# How long must HCl diffuse out of a TiN-lined capacitor hole?

## Problem

A blind cylindrical capacitor hole is being lined with TiN by atomic layer deposition. At the start of a purge, its gas space holds HCl by-product at uniform density. The data are:

| Quantity | Symbol | Value |
|---|---|---|
| Hole depth | $L$ | 3000 nm |
| Open diameter before deposition | $d_0$ | 60 nm |
| TiN thickness at the later stage | $w$ | 5 nm |
| Gas and wall temperature | $T$ | 700 K |
| Mass of one HCl molecule | $m$ | 36.46 amu |
| Permitted residual fraction | $f$ | 0.0001 |
| Duration of the purge step | $t_{\rm step}$ | 1 s |

The film has the same thickness on the side wall, the bottom and the top surface, so the depth stays $L$ while the diameter shrinks to $d_0-2w$.

Find:

1. the purge time after which the hole holds the fraction $f$ of its initial HCl, before deposition;
2. the same time at the later stage;
3. the time at the later stage after which the density at the bottom has fallen to $f$ times its initial value, and its share of the purge step.

**Premises.** HCl neither adsorbs nor is produced during the purge. Its density at the mouth is zero from $t=0$. Molecules collide with the walls but not with one another or with purge gas, and leave the side wall diffusely, with the cosine law and thermal speeds. The hole is long compared with its diameter, and the density varies slowly over one diameter and during one flight between walls.

## Solution

### Step 1: diffusivity from wall collisions

Let $z$ run from the mouth, $z=0$, to the bottom, $z=L$. Around a given depth, write the density as $n(z)$ with constant gradient $g=\partial n/\partial z$.

A molecule travelling at angle $\theta$ to the $+z$ direction last left the wall at depth $z-\ell\cot\theta$. Here $\ell$ is the distance back to the wall, measured in the cross-section. Diffuse emission gives the molecule stream the strength that belongs to the density at that depth. With mean speed $\bar v$, the net flux density is

$$
J=\frac{\bar v}{4\pi}\int_0^{2\pi}\!d\varphi\int_0^\pi\!
\left(n-g\,\ell\cot\theta\right)\cos\theta\sin\theta\,d\theta .
$$

The term in $n$ integrates to zero. In the other term, $\int_0^\pi\cos^2\theta\,d\theta=\pi/2$.

It remains to average $\int\ell\,d\varphi$ over the circular cross-section of radius $R$. For a fixed direction, divide the circle into parallel chords. A chord at distance $p$ from the centre has length $c=2\sqrt{R^2-p^2}$, and integrating $\ell$ along it gives $c^2/2$. Therefore

$$
\left\langle\int_0^{2\pi}\ell\,d\varphi\right\rangle
=\frac{2\pi}{\pi R^2}\int_{-R}^{R}2(R^2-p^2)\,dp=\frac{16R}{3}.
$$

The averaged flux is $J=-Dg$, with $d=2R$ and

$$
D=\frac{\bar v}{4\pi}\,\frac{\pi}{2}\,\frac{16R}{3}=\frac{d\,\bar v}{3},
\qquad
\bar v=\sqrt{\frac{8k_{\rm B}T}{\pi m}} .
$$

The second formula is the mean speed of the Maxwell distribution.

### Step 2: density in the emptying hole

Conservation of molecules gives

$$
\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial z^2},\qquad
n(0,t)=0,\qquad
\left.\frac{\partial n}{\partial z}\right|_{z=L}=0,\qquad
n(z,0)=n_0 .
$$

The zero gradient at $z=L$ states that no gas passes through the bottom. A product solution that vanishes at the mouth has the form $\sin(\lambda z)\,e^{-D\lambda^2t}$. The condition at the bottom requires $\cos(\lambda L)=0$, so

$$
\lambda_k=\frac{(2k+1)\pi}{2L},\qquad k=0,1,2,\ldots
$$

These sine functions are orthogonal on $0\le z\le L$, and each has squared norm $L/2$. Projecting the initial density onto them gives the coefficients

$$
\frac{2n_0}{L}\int_0^L\sin(\lambda_kz)\,dz
=\frac{2n_0}{\lambda_kL}=\frac{4n_0}{(2k+1)\pi}.
$$

### Step 3: residual fraction and purge time

Averaging each sine over the depth gives another factor $1/(\lambda_kL)$. The fraction of HCl left in the hole is therefore

$$
F(t)=\sum_{k=0}^{\infty}\frac{8}{(2k+1)^2\pi^2}\,
e^{-(2k+1)^2t/\tau},\qquad
\tau=\frac{4L^2}{\pi^2D}.
$$

At late times the term $k=0$ dominates, because every other term decays at least nine times as fast:

$$
F(t)\simeq\frac{8}{\pi^2}e^{-t/\tau}.
$$

Setting this equal to $f$ gives

$$
\boxed{\,t_f=\frac{4L^2}{\pi^2D}\ln\frac{8}{\pi^2f}\,}
$$

The omitted terms can be bounded. Relative to the first term, their sum is at most

$$
e^{-8t/\tau}\sum_{k=1}^{\infty}\frac{1}{(2k+1)^2}
=\left(\frac{\pi^2}{8}-1\right)e^{-8t/\tau}.
$$

At $t=t_f$ the exponential equals $(\pi^2f/8)^8$. For the given $f$, the bound is 1.3 × 10⁻³², so one term suffices here.

### Step 4: numbers before deposition

The mean speed is $\bar v$ = 638 m/s. Multiplying a diameter in metres by a speed in metres per second gives a diffusivity in m²/s:

- $D_0=d_0\bar v/3$ = 1.28 × 10⁻⁵ m²/s
- $\tau_0=4L^2/(\pi^2D_0)$ = 2.86 × 10⁻⁷ s
- $\ln[8/(\pi^2f)]$ = 9.00

The units of $\tau_0$ are m²/(m²/s) = s. The product of the last two values is the answer to part 1:

**$t_f$ = 2.57 × 10⁻⁶ s before deposition.**

### Step 5: numbers at the later stage

The open diameter is now $d_1=d_0-2w$ = 50 nm. The diffusivity falls in proportion to the diameter:

- $D_1=d_1\bar v/3$ = 1.06 × 10⁻⁵ m²/s
- $\tau_1=4L^2/(\pi^2D_1)$ = 3.43 × 10⁻⁷ s

The answer to part 2 is

**$t_f$ = 3.09 × 10⁻⁶ s at the later stage.**

This is longer than before deposition by the factor $d_0/d_1$ = 1.20.

### Step 6: requirement at the bottom

At $z=L$ the sines equal $(-1)^k$, so the first term of the density gives

$$
\frac{n(L,t)}{n_0}\simeq\frac{4}{\pi}e^{-t/\tau}.
$$

The late density at the bottom is thus $\pi/2$ times the average in the hole. The omitted terms alternate in sign and decrease in size. Their sum, relative to the first term, is therefore smaller than $\tfrac13e^{-8t/\tau}$. Setting the first term equal to $f$ gives

$$
t_{\rm bottom}=\tau\ln\frac{4}{\pi f}=t_f+\tau\ln\frac{\pi}{2}.
$$

With $\tau=\tau_1$, the answer to part 3 is

**$t_{\rm bottom}$ = 3.24 × 10⁻⁶ s, a fraction 3.24 × 10⁻⁶ of the purge step.**

The density at the bottom at the later stage is the last of the three curves to reach the permitted fraction $f$. The other two show the fraction $F(t)$ left in the whole hole, before deposition and at the later stage, all for $L$ = 3000 nm and $T$ = 700 K. On the logarithmic scale the two later-stage curves soon run parallel, separated by the factor $\pi/2$, while the curve for the wider hole falls more steeply.

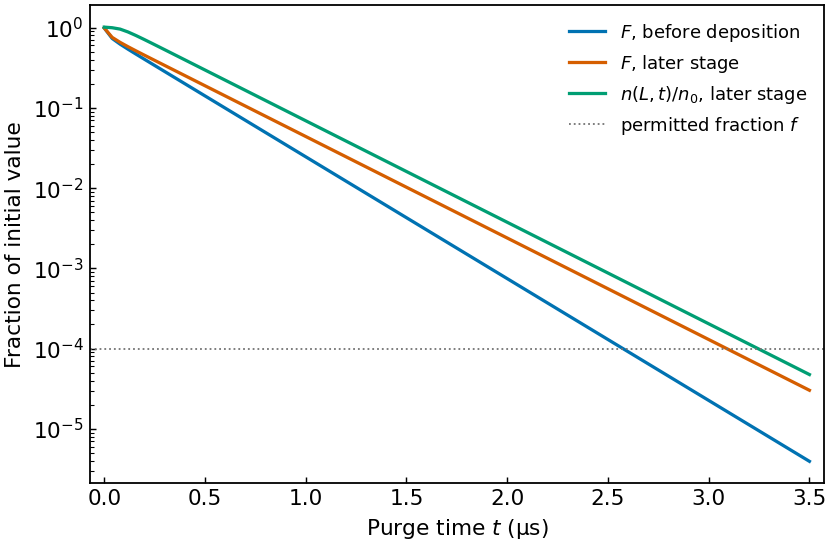

## Using the result

Inserting $D=d\bar v/3$ into the boxed formula gives

$$
t_f=\frac{12L^2}{\pi^2d\,\bar v}\ln\frac{8}{\pi^2f}.
$$

Doubling the depth at fixed diameter multiplies the purge time by 4. Halving the diameter at fixed depth doubles it. Reducing the permitted fraction tenfold adds $\tau\ln 10$, which is 7.90 × 10⁻⁷ s at the later stage.

Under the stated premises, diffusion out of the hole takes less than one thousandth of the given purge step. Lengthening that step is therefore not required by the diffusion of non-adsorbing HCl out of this hole.